# Worst-pattern eye closure of a single-pole link

## Problem

A resistive driver sends an unrestricted binary pattern over a silicon-interposer trace to a capacitive receiver. The receiver samples each bit at the end of its period $T$. Find the worst-case eye height and the bit period at which the eye closes.

## Premises and conventions

1. The driver is an ideal voltage source behind a resistance $R$. The source sits at $V_{DD}$ for a one and at $0$ for a zero, and $R$ is the same for both levels.
2. The whole trace is at one potential $V(t)$. Trace and receiver together form a constant capacitance $C$ to ground, and the receiver draws no direct current.
3. The source changes level instantly and only at multiples of $T$. Noise and timing jitter are absent.
4. The pattern extends into the indefinite past, and $V$ has stayed bounded throughout.
5. Voltages are normalised about mid-supply:
$$v=\frac{2V}{V_{DD}}-1 .$$
A one is then the symbol $a=+1$ and a zero is $a=-1$. "Amplitude one" means these two levels, which lie a distance 2 apart.
6. The eye height $H$ is the lowest sample of any one minus the highest sample of any zero, taken over all patterns. The eye is open if $H>0$.

## Solution

### Step 1. Equation of the channel

The current through $R$ charges $C$:
$$C\frac{dV}{dt}=\frac{V_s-V}{R},$$
where $V_s$ is the source voltage. Let $a_n$ be the symbol sent in bit $n$. Substituting $V=V_{DD}(1+v)/2$ and $V_s=V_{DD}(1+a_n)/2$, and cancelling $V_{DD}/2$, gives
$$\tau\frac{dv}{dt}=a_n-v,\qquad \tau=RC .$$
This is a channel with a single pole, of time constant $\tau$.

### Step 2. From one sample to the next

Let $s$ be the time since the start of bit $n$, and let $v_{n-1}$ be the sample at the end of the preceding bit. The current through $R$ is finite, so the capacitor voltage is continuous and bit $n$ starts from $v_{n-1}$. Within the bit $a_n$ is constant, and the solution is
$$v(s)=a_n+(v_{n-1}-a_n)\,e^{-s/\tau}.$$
At $s=0$ it equals $v_{n-1}$, and differentiation confirms the equation of Step 1. Setting $s=T$ and writing
$$x=e^{-T/\tau},\qquad 0<x<1,$$
gives the recursion
$$v_n=(1-x)\,a_n+x\,v_{n-1}.$$

### Step 3. The sample as a sum over the pattern

Applying the recursion $N$ times gives
$$v_n=(1-x)\sum_{k=0}^{N-1}x^k a_{n-k}+x^N v_{n-N}.$$
Since $v$ is bounded and $x<1$, the last term vanishes as $N\to\infty$. Hence
$$v_n=(1-x)\,a_n+(1-x)\sum_{k=1}^{\infty}x^k a_{n-k}.$$
The first term is the contribution of the bit being read. The second is the intersymbol interference left by earlier bits.

### Step 4. The worst pattern

Take $a_n=+1$. Every weight $(1-x)x^k$ is positive, so each interference term is smallest when its symbol is $-1$. The symbols can be chosen independently, so all terms can be made smallest together. The geometric series gives
$$\sum_{k=1}^{\infty}x^k=\frac{x}{1-x},$$
and the interference is therefore at least
$$-(1-x)\frac{x}{1-x}=-x .$$
The lowest sample of a one is
$$v_{\min}^{(1)}=(1-x)-x=1-2x .$$
It belongs to a single one after an unbroken past of zeros.

Reversing every symbol reverses the sign of $v_n$. The highest sample of a zero is therefore
$$v_{\max}^{(0)}=-(1-2x),$$
which belongs to a single zero after an unbroken past of ones.

### Step 5. Eye height

Subtracting the two extremes gives
$$\boxed{H=2\left(1-2e^{-T/\tau}\right)}$$
One normalised unit corresponds to $V_{DD}/2$, so the height in volts is
$$H_V=\frac{V_{DD}}{2}H=V_{DD}\left(1-2e^{-T/\tau}\right).$$

### Step 6. Closure

The derivative
$$\frac{dH}{dT}=\frac{4}{\tau}e^{-T/\tau}$$
is positive, so $H$ rises steadily with $T$ and has one zero. It lies at $e^{-T/\tau}=1/2$, that is, at
$$\boxed{T_c=\tau\ln 2}$$

- For $T>T_c$, $H>0$, and the threshold $v=0$ separates all ones from all zeros.
- For $T=T_c$, the two extreme samples coincide at $v=0$, and no voltage interval is left between ones and zeros.
- For $T<T_c$, the worst one lies below the worst zero, and no fixed threshold reads every pattern correctly.

### Step 7. A finite run of opposite bits

Let the past consist of ones, followed by $m$ zeros, followed by the one being read. The sum of Step 3 becomes
$$v_n=(1-x)\left[1-\sum_{k=1}^{m}x^k+\sum_{k=m+1}^{\infty}x^k\right].$$
The two series contribute $-(x-x^{m+1})$ and $+x^{m+1}$ after multiplication by $1-x$, so
$$v_n=1-2x+2x^{m+1}.$$
The excess over the worst case is $2x^{m+1}$. Each further zero in the run multiplies it by $x$, and the sample approaches $1-2x$ as $m\to\infty$.

### Step 8. Why the end of the bit is the best sampling instant within it

Suppose the receiver samples at a time $s$ after the start of the bit, with $0<s\le T$. For a one, Step 2 gives
$$v(s)=1-e^{-s/\tau}+e^{-s/\tau}v_{n-1}.$$
The sum in Step 3 shows that $v_{n-1}\ge-1$, with equality for an unbroken past of zeros. The lowest value is thus $1-2e^{-s/\tau}$, and by symmetry the eye height is
$$H(s)=2\left(1-2e^{-s/\tau}\right).$$
It increases with $s$, so its largest value within the bit is reached at $s=T$.

## Numerical illustration

Consider a model interposer trace of length 2 mm, with a supply of 0.8 V and a bit period of 125 ps. The assumed model parameters are a driver resistance of 100 Ω, a trace capacitance of 0.2 pF/mm and a receiver capacitance of 0.2 pF. The results are those of this model.

**Time constant.** The total capacitance is the trace capacitance per length times the length, plus the receiver capacitance: $C=$ 0.600 pF. With the driver resistance this gives $\tau=RC=$ 60 ps.

**Residue per bit.** $x=e^{-T/\tau}=$ 0.125.

**Extreme samples.** Converting back with $V=V_{DD}(1+v)/2$:

| Bit read | Past | Sample in volts | Value (V) |
|---|---|---|---|
| one | all zeros | $V_{DD}(1-x)$ | 0.700 |
| zero | all ones | $V_{DD}\,x$ | 0.0996 |

**Eye height.** The normalised height is $H=$ 1.50, and the difference of the two voltages is $H_V=$ 0.601 V. The eye is open.

**Closure.** The eye closes at $T_c=\tau\ln2=$ 41.6 ps, which corresponds to a bit rate of $1/T_c=$ 24.0 Gbit/s. The chosen period is longer than $T_c$, in agreement with the open eye.

The bit period $T$ is varied in the plot of the lowest sample of a one and the highest sample of a zero, with $V_{DD}=$ 0.8 V and $\tau=$ 60 ps held fixed. The curves cross at $T_c$; to the right of it the gap between them is the eye height $H_V$, which widens with $T$ ever more slowly. To the left the worst one lies below the worst zero.

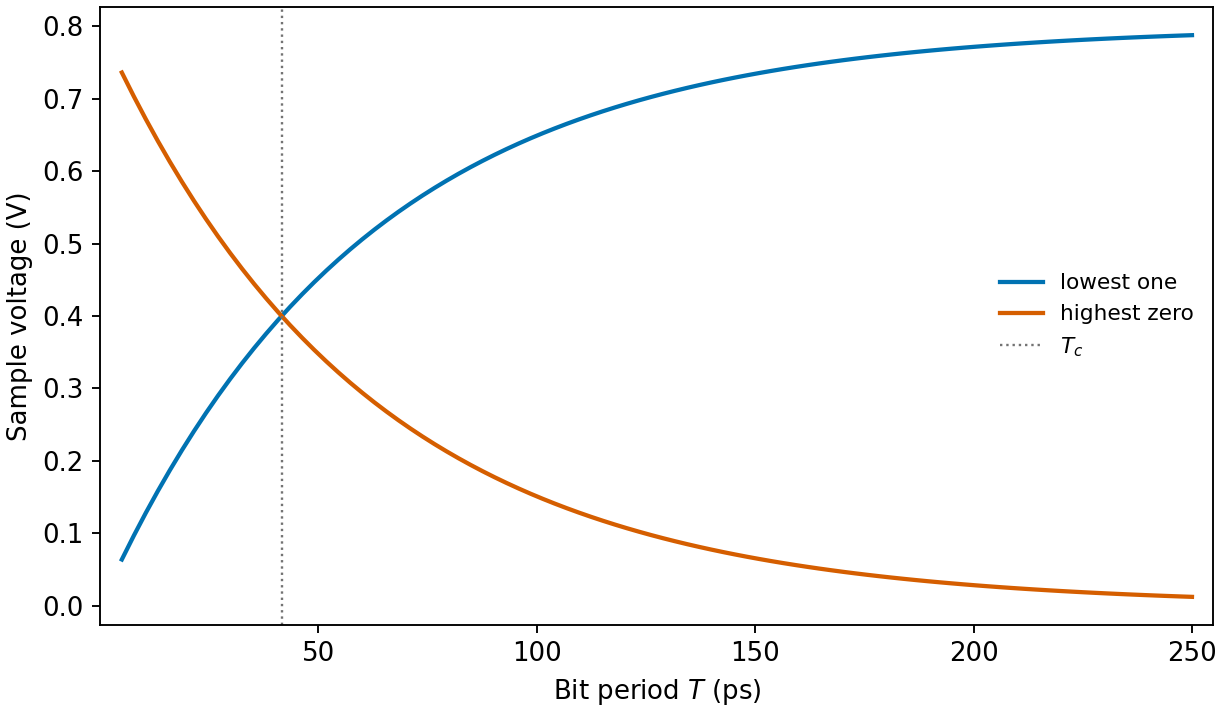

